# Critical radius of a gas void at an element–dioxide interface

An element M and its dioxide MO₂ can react where they meet and release the gaseous monoxide MO:

$$\mathrm{M + MO_2 \rightleftharpoons 2\,MO(g)}$$

The gas can open a void in the oxide if its pressure overcomes both the external pressure and the pull of surface tension. The derivation below gives the equilibrium pressure $p_{MO}$, the critical radius

$$r^*=\frac{2\gamma}{p_{MO}-p_{ext}}\qquad (p_{MO}>p_{ext}),$$

and the condition $p_{MO}\le p_{ext}$, under which no void grows at any radius.

## Premises and conventions

1. Temperature $T$ is uniform and constant. The condensed phases are held at the external pressure $p_{ext}$, and gravity is left out.
2. The void contains MO alone, which behaves as an ideal gas.
3. M and MO₂ have unit activity. For a void enclosed by oxide, this means that the surrounding oxide is saturated with dissolved M, whose chemical potential then equals that of the adjoining element.
4. The volume of condensed material consumed by the reaction is set to zero. The chemical potentials of M and MO₂ therefore do not depend on pressure, and the reaction does not itself displace the void wall.
5. The oxide is fluid-like: it flows under any shear stress and has no elastic strength. Its surface tension against the gas is $\gamma$, a constant independent of curvature.
6. The void is a sphere of radius $r$ and volume $V=\tfrac{4}{3}\pi r^3$. A lens-shaped void lying in the interface is treated separately below.

The standard pressure is $p^0=$ 1 bar. The standard reaction Gibbs energy $\Delta G^0$ refers to the reaction as written, that is, to the formation of **two** moles of MO. $R$ is the gas constant.

## Step 1: the equilibrium pressure

Chemical equilibrium requires

$$\mu_M+\mu_{MO_2}=2\mu_{MO}.$$

By premises 3 and 4, the left side is the sum of the standard values. By premise 2,

$$\mu_{MO}(p)=\mu_{MO}^0+RT\ln\frac{p}{p^0}.$$

With $\Delta G^0=2\mu_{MO}^0-\mu_M^0-\mu_{MO_2}^0$, the equilibrium condition becomes

$$\Delta G^0+2RT\ln\frac{p_{MO}}{p^0}=0,$$

and therefore

$$\boxed{\;p_{MO}=p^0\exp\!\left(-\frac{\Delta G^0}{2RT}\right)\;}$$

The factor 2 in the exponent comes from the two moles of gas in the reaction. The radius does not enter: the condensed phases stay at $p_{ext}$ whatever the size of the void, so $p_{MO}$ is the same for small and large voids.

## Step 2: the work of forming a void

At fixed $T$ and $p_{ext}$, the function that falls in a spontaneous process is $\Phi=F+p_{ext}V_{tot}$, where $F$ is the Helmholtz energy and $V_{tot}$ the total volume. Let $W$ be the difference in $\Phi$ between the system with a void and the system without one. A void holding $n$ moles of MO at pressure $p$ contributes three terms:

- **Condensed phases.** The reaction consumes $n/2$ moles each of M and MO₂, which contributes $-\tfrac{n}{2}(\mu_M+\mu_{MO_2})$.
- **Gas.** Its Helmholtz energy is $n\mu_{MO}(p)-pV$. The volume it adds to the system contributes $p_{ext}V$.
- **Surface.** The new oxide–gas surface contributes $4\pi r^2\gamma$.

The sum is

$$W=n\left[\mu_{MO}(p)-\tfrac12(\mu_M+\mu_{MO_2})\right]-(p-p_{ext})V+4\pi r^2\gamma .$$

By the definition of $p_{MO}$ in Step 1, $\tfrac12(\mu_M+\mu_{MO_2})=\mu_{MO}(p_{MO})$. The square bracket is therefore $RT\ln(p/p_{MO})$. Inserting $n=pV/(RT)$ gives

$$W(r,p)=\frac{4\pi r^3}{3}\left[p\ln\frac{p}{p_{MO}}-p+p_{ext}\right]+4\pi r^2\gamma .$$

This function contains both equilibrium conditions of the void.

**Chemical equilibrium.** At fixed radius,

$$\left(\frac{\partial W}{\partial p}\right)_r=V\ln\frac{p}{p_{MO}},$$

which vanishes at $p=p_{MO}$. The second derivative $V/p$ is positive, so this is a minimum. At fixed radius, the reaction drives the gas pressure towards $p_{MO}$ from either side.

**Mechanical equilibrium.** At a fixed amount of gas, $pV$ is constant and $p$ varies as $r^{-3}$. Differentiation gives

$$\left(\frac{\partial W}{\partial r}\right)_n=-4\pi r^2(p-p_{ext})+8\pi r\gamma .$$

Setting this to zero yields the Laplace condition $p=p_{ext}+2\gamma/r$.

## Step 3: the critical radius

Suppose first that the reaction is fast compared with the motion of the wall. The gas then stays at $p=p_{MO}$. With $\Delta p=p_{MO}-p_{ext}$, the work reduces to

$$W(r)=4\pi r^2\gamma-\frac{4\pi r^3}{3}\Delta p,$$

and its slope is

$$\frac{dW}{dr}=8\pi r\gamma-4\pi r^2\Delta p=4\pi r\,(2\gamma-r\,\Delta p).$$

A moving wall makes the viscous oxide flow and dissipates energy, so $W$ must decrease during the motion:

$$\frac{dW}{dr}\,\frac{dr}{dt}<0 .$$

Growth, $dr/dt>0$, therefore requires $dW/dr<0$, which means

$$r\,\Delta p>2\gamma .$$

Two cases follow.

**Case $p_{MO}>p_{ext}$.** Division by the positive $\Delta p$ gives

$$\boxed{\;r>r^*=\frac{2\gamma}{p_{MO}-p_{ext}}\;}$$

At $r=r^*$ the work has its maximum,

$$W^*=\frac{16\pi\gamma^3}{3(\Delta p)^2}.$$

The critical void is thus an unstable equilibrium: a slightly smaller void shrinks and a slightly larger one grows.

**Case $p_{MO}\le p_{ext}$.** The left side $r\,\Delta p$ is zero or negative, while $2\gamma$ is positive. The inequality has no solution, so no void grows, whatever its initial radius. Inserting such values into the formula for $r^*$ gives a negative or undefined result, which is not a radius.

### The same threshold for a slow reaction

Now suppose that the wall adjusts quickly and the reaction is slow. The gas pressure then follows the Laplace condition $p=p_{ext}+2\gamma/r$. The reaction produces MO if $p<p_{MO}$, or

$$p_{ext}+\frac{2\gamma}{r}<p_{MO},$$

which is again $r\,\Delta p>2\gamma$. The amount of gas in the void is

$$n=\frac{4\pi}{3RT}\left(p_{ext}r^3+2\gamma r^2\right).$$

It increases with $r$, so production of gas means growth. The threshold is therefore the same in both kinetic limits.

## Step 4: the rate of growth or closure

A rate law follows for the fast reaction if three premises are added: the oxide is an incompressible Newtonian fluid of viscosity $\eta$, it extends far beyond the void in all directions, and inertia is left out.

Let $s$ be the distance from the void centre and $\dot r=dr/dt$. Incompressibility gives the radial velocity

$$v(s)=\dot r\,\frac{r^2}{s^2}.$$

The radial strain rate is $-2\dot r r^2/s^3$, and each of the two transverse strain rates is $\dot r r^2/s^3$. The sum of their squares is $6\dot r^2r^4/s^6$. The dissipated power is therefore

$$\int_r^\infty 2\eta\,\frac{6\dot r^2r^4}{s^6}\,4\pi s^2\,ds=16\pi\eta\,r\,\dot r^2 .$$

This power equals the rate at which $W$ falls:

$$16\pi\eta\,r\,\dot r^2=-\frac{dW}{dr}\,\dot r .$$

Dividing by $16\pi\eta r\dot r$ and inserting the slope from Step 3 gives

$$\frac{dr}{dt}=\frac{r\,\Delta p-2\gamma}{4\eta}.$$

For $\Delta p>0$ and an initial radius $r_0$, the solution is

$$r(t)=r^*+(r_0-r^*)\exp\!\left(\frac{\Delta p\,t}{4\eta}\right),$$

valid until the void closes if $r_0<r^*$. The distance from the critical radius grows exponentially in either direction. Viscosity sets the time scale $4\eta/\Delta p$ but does not enter $r^*$. For $\Delta p\le0$, the rate law gives $dr/dt<0$ at every radius.

## Step 5: a void lying in the interface

If the element is also liquid, a void can lie in the interface itself and touch both reactants. Take a plane interface with tension $\gamma_{12}$. The void is then a lens made of two spherical caps: cap 1 faces the oxide, with $\gamma_1=\gamma$, and cap 2 faces the element, with surface tension $\gamma_2$. Let $\theta_i$ be the angle between cap $i$ and the interface plane, measured through the gas, with $0<\theta_i<\pi$. Line tension at the rim is set to zero.

The balance of tensions at the rim requires

$$\gamma_1\cos\theta_1+\gamma_2\cos\theta_2=\gamma_{12},\qquad \gamma_1\sin\theta_1=\gamma_2\sin\theta_2 .$$

The caps share one rim, so $r_1\sin\theta_1=r_2\sin\theta_2$. Together with the second balance, this gives $r_1/r_2=\gamma_1/\gamma_2$. The radii can therefore be written as $r_i=\lambda\gamma_i$ with a common size parameter $\lambda$.

Each cap has area $2\pi r_i^2(1-\cos\theta_i)$. The lens also removes a disc of interface with area $\pi r_i^2\sin^2\theta_i$, which is the same for both $i$. Splitting $\gamma_{12}$ according to the first balance gives the net surface energy

$$\sum_i\gamma_i\left[2\pi r_i^2(1-\cos\theta_i)-\pi r_i^2\cos\theta_i\sin^2\theta_i\right]=\pi\sum_i\gamma_i r_i^2 f_i,$$

where

$$f_i=2-3\cos\theta_i+\cos^3\theta_i=(1-\cos\theta_i)^2(2+\cos\theta_i)>0 .$$

The lens volume is $\tfrac{\pi}{3}\sum_i r_i^3f_i$. With $r_i=\lambda\gamma_i$ and gas at $p_{MO}$, the work is

$$W(\lambda)=\pi\left(\lambda^2-\frac{\lambda^3\Delta p}{3}\right)\sum_i\gamma_i^3f_i .$$

Its slope is proportional to $\lambda(2-\lambda\Delta p)$, with a positive factor. For $\Delta p>0$, growth requires $\lambda>2/\Delta p$, so the critical cap radii are

$$r_i^*=\frac{2\gamma_i}{p_{MO}-p_{ext}} .$$

The oxide-side cap has the same critical radius of curvature as the enclosed sphere. For $\Delta p\le0$ the slope is positive at every size, so a lens-shaped void cannot grow either.

## Step 6: process limits

The condition for any growth, $p_{MO}>p_{ext}$, can be written in terms of the reaction Gibbs energy:

$$\Delta G^0<\Delta G_{lim}=2RT\ln\frac{p^0}{p_{ext}} .$$

If the reaction enthalpy $\Delta H^0$ and entropy $\Delta S^0$ are constant and positive, then $\Delta G^0=\Delta H^0-T\Delta S^0$ and $p_{MO}$ rises with temperature. For $p_{ext}\le p^0$, setting $p_{MO}=p_{ext}$ gives the temperature above which growth becomes possible:

$$T_{lim}=\frac{\Delta H^0}{\Delta S^0+2R\ln(p^0/p_{ext})} .$$

Lowering $p_{ext}$ reduces $r^*$, but not to zero. Since $p_{MO}-p_{ext}\le p_{MO}$, every critical radius satisfies

$$r^*\ge r_{min}=\frac{2\gamma}{p_{MO}},$$

with equality at zero external pressure.

## Numerical illustration: liquid Si on SiO₂

Liquid Si touches fluid-like SiO₂ at $T=$ 1750 K and $p_{ext}=$ 0.1 bar. The reaction is

$$\mathrm{Si(l)+SiO_2\rightleftharpoons 2\,SiO(g)} .$$

The model uses three assumed parameters: $\Delta H^0=$ 640 kJ/mol, $\Delta S^0=$ 300 J/(mol K) and $\gamma=$ 0.3 N/m. The first two refer to two moles of SiO.

**Equilibrium pressure.** The reaction Gibbs energy is

$\Delta G^0=\Delta H^0-T\Delta S^0=$ 115 kJ/mol.

Step 1 then gives

$p_{SiO}=p^0\exp[-\Delta G^0/(2RT)]=$ 0.0192 bar.

**Verdict.** The pressure difference $p_{SiO}-p_{ext}$ is −0.0808 bar. It is negative, so there is no critical radius: in this model, every void shrinks, whether it is enclosed by the oxide or lies in the interface.

**Margin.** The limits from Step 6 show what would change this verdict:

| Quantity | Value |
|---|---|
| $\Delta G_{lim}$ at the stated temperature and pressure | 67.0 kJ/mol |
| $T_{lim}$ at the stated pressure | 1890 K |
| External pressure below which growth is possible at the stated temperature | 0.0192 bar |
| Smallest critical radius at the stated temperature, $r_{min}$ | 0.312 mm |

The value of $\Delta G_{lim}$ depends on none of the assumed parameters. Under the premises of the derivation, the verdict therefore holds for any $\Delta G^0$ at or above that limit. If the external pressure were lowered below $p_{SiO}$ at the same temperature, an enclosed spherical void would still have to exceed $r_{min}$ in radius before it could grow.

Step 6 places the temperature limit where $p_{SiO}=p_{ext}$, and the plot shows this crossing for $p_{ext}=$ 0.1 bar, with $\Delta H^0=$ 640 kJ/mol and $\Delta S^0=$ 300 J/(mol K) held fixed. The equilibrium pressure rises with temperature and meets the external pressure at $T_{lim}=$ 1890 K. At the stated 1750 K it still lies below the external pressure, so every void shrinks.

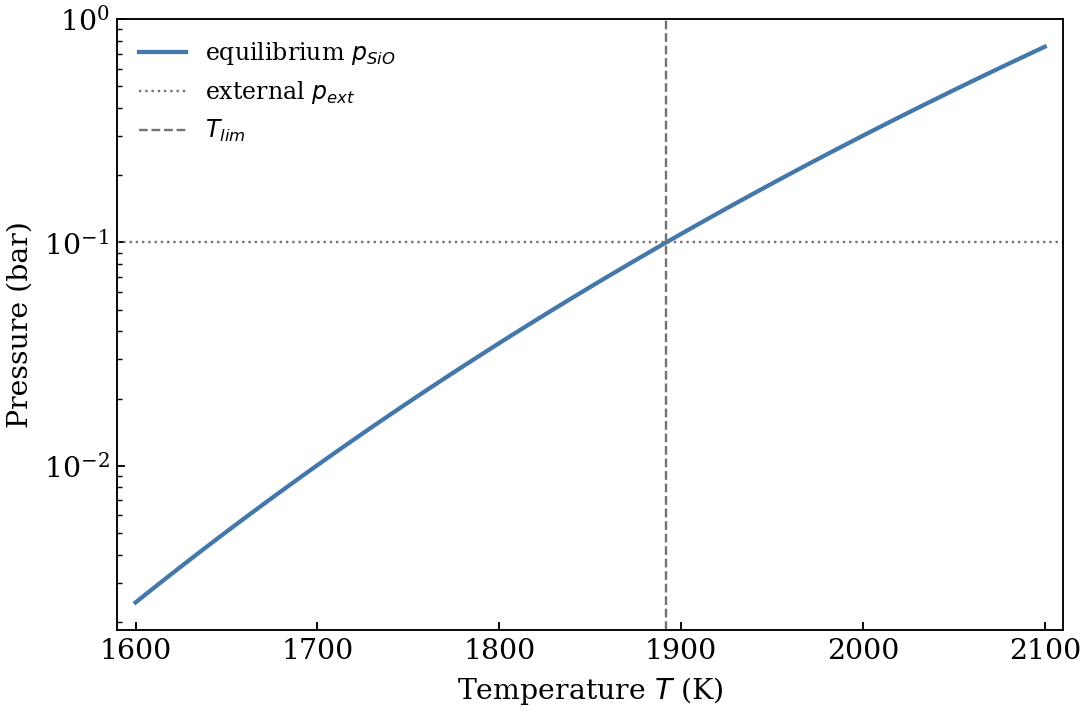

